## Appendix: Capillarity and the kinetic ceiling on ripple growth

Without capillarity, a ripple on a surface plated by irreversible first-order deposition grows more slowly than $v k_f/D$ at every wavelength. Here $v$ is the mean growth velocity, $k_f$ the deposition rate constant and $D$ the diffusivity of the metal ion. This appendix restores capillarity and derives the resulting change in the largest growth rate.

### Where the assumption enters

Let $z$ point from the metal into the electrolyte, in the frame of the mean surface. The surface is $z=h=\varepsilon e^{st}\cos kx$, with $k|h|\ll1$ and $|h|\ll\delta$. The premises are:

- The concentration $c$ obeys $\nabla^2c=0$ (quasi-steady diffusion without convection) and is held at $c_b$ on $z=\delta$.
- Polyether and chloride act through a lowered $k_f$, uniform along the surface and constant in time.
- Migration, potential variations in the electrolyte and surface diffusion are left out.

On the flat surface $c_0=c_s+Gz$, with $DG=k_fc_s$. For molar volume $V_m$ of the metal, $v=V_mDG$. Define the length $\ell=D/k_f$, so that $c_s=\ell G$.

The surface condition is $D\,\partial_nc=k_fc$. Capillarity is dropped here, by giving crests and troughs the same $k_f$. To restore it, let $K$ be the sum of the principal curvatures, positive on a crest. With an isotropic interfacial free energy $\gamma$, adding metal there costs an extra $V_m\gamma K$ per mole. If the activated complex carries a fraction $\beta$ of this cost, the rate constant becomes

$$k_f\,e^{-aK},\qquad a=\frac{\beta V_m\gamma}{RT}.$$

The deposition stays irreversible, and the flat surface is unchanged.

### The corrected growth rate

To first order $K=k^2h$. The perturbed concentration is

$$c_1=A\,h\,\frac{\sinh k(\delta-z)}{\sinh k\delta},\qquad \partial_zc_1\big|_{z=0}=-qAh,\qquad q=k\coth k\delta .$$

The linearised surface condition is

$$-DqA=k_f(A+G)-k_fc_s\,ak^2,$$

which gives

$$A=-G\,\frac{1-a\ell k^2}{1+\ell q}.$$

Since $s=-V_mDqA$,

$$s=\frac{vq\,(1-a\ell k^2)}{1+\ell q}
=\frac{v k_f}{D}\;\frac{1-a\ell k^2}{1+1/(\ell q)} .$$

For $a=0$ this is $s=vq/(1+Dq/k_f)$, which approaches $vk_f/D$ from below as $k\to\infty$. For $a>0$ the bound still holds, but short ripples no longer approach it. They decay once $k>1/\sqrt{a\ell}$.

### The first correction to the ceiling

Take $k\delta\gg1$, so that $q=k$, and set $u=\ell k$ and $\epsilon=a/\ell$. Then

$$\frac{s}{vk_f/D}=\frac{u(1-\epsilon u^2)}{1+u}.$$

Setting the derivative to zero gives $2\epsilon u^3+3\epsilon u^2=1$. The left side increases with $u$, so there is one positive root $u_*$, and it is the maximum. Eliminating $\epsilon$ gives

$$\frac{s_{\max}}{vk_f/D}=\frac{2u_*}{2u_*+3}.$$

For $\epsilon\to0$ the root tends to $(2\epsilon)^{-1/3}$. The first correction is therefore

$$s_{\max}\simeq\frac{vk_f}{D}\left[1-\frac32\left(\frac{2a k_f}{D}\right)^{1/3}\right].$$

The relative loss varies as the cube root of $k_f$, as long as $k\delta\gg1$ at the maximum.

### Size in suppressed copper plating

Consider a model of suppressed copper plating at 298 K. Its assumed parameters are:

- $D=$ 500 µm²/s, $k_f=$ 0.1 µm/s and $\delta=$ 200 µm;
- $V_m=$ 7 cm³/mol, $\gamma=$ 1.5 J/m² and $\beta=$ 0.5.

The suppression is strong in the sense that $k_f\delta/D=$ 0.0400, so the surface concentration is 0.962 of $c_b$. The two lengths are $\ell=$ 5 mm and $a=$ 2.12 nm.

The first correction lowers the ceiling by 1.42 %. Maximising the full expression numerically, with $q=k\coth k\delta$, gives 1.41 %. The maximum lies at a wavelength of 299 µm, and ripples shorter than 20.5 µm decay.

| Wavelength (µm) | $s/(vk_f/D)$, no capillarity | $s/(vk_f/D)$, with capillarity |
|---:|---:|---:|
| 10 | 0.9997 | -3.1815 |
| 30 | 0.9990 | 0.5348 |
| 100 | 0.9968 | 0.9551 |
| 300 | 0.9905 | 0.9859 |

In this model capillarity lowers the ceiling by 1.41 %, yet it reverses the sign of the growth rate at the shortest wavelength in the table.

The two growth curves nearly coincide at long wavelengths, but towards short ones the curve with capillarity falls away and crosses zero at 20.5 µm. Plotted is $s/(vk_f/D)$ from the full expression against wavelength, with $\ell=$ 5 mm and $\delta=$ 200 µm held fixed, and with $a=$ 2.12 nm or $a=0$.

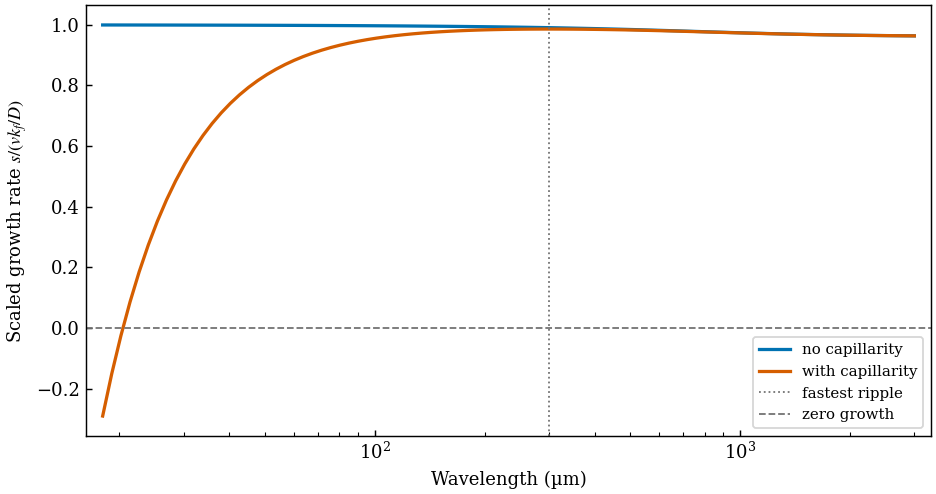

The velocity drops out when growth is counted per deposited thickness. At the ceiling, the ripple amplitude grows by a factor $e$ while a thickness $D/k_f=$ 5 mm is deposited. With capillarity, the fastest ripple needs 5.07 mm.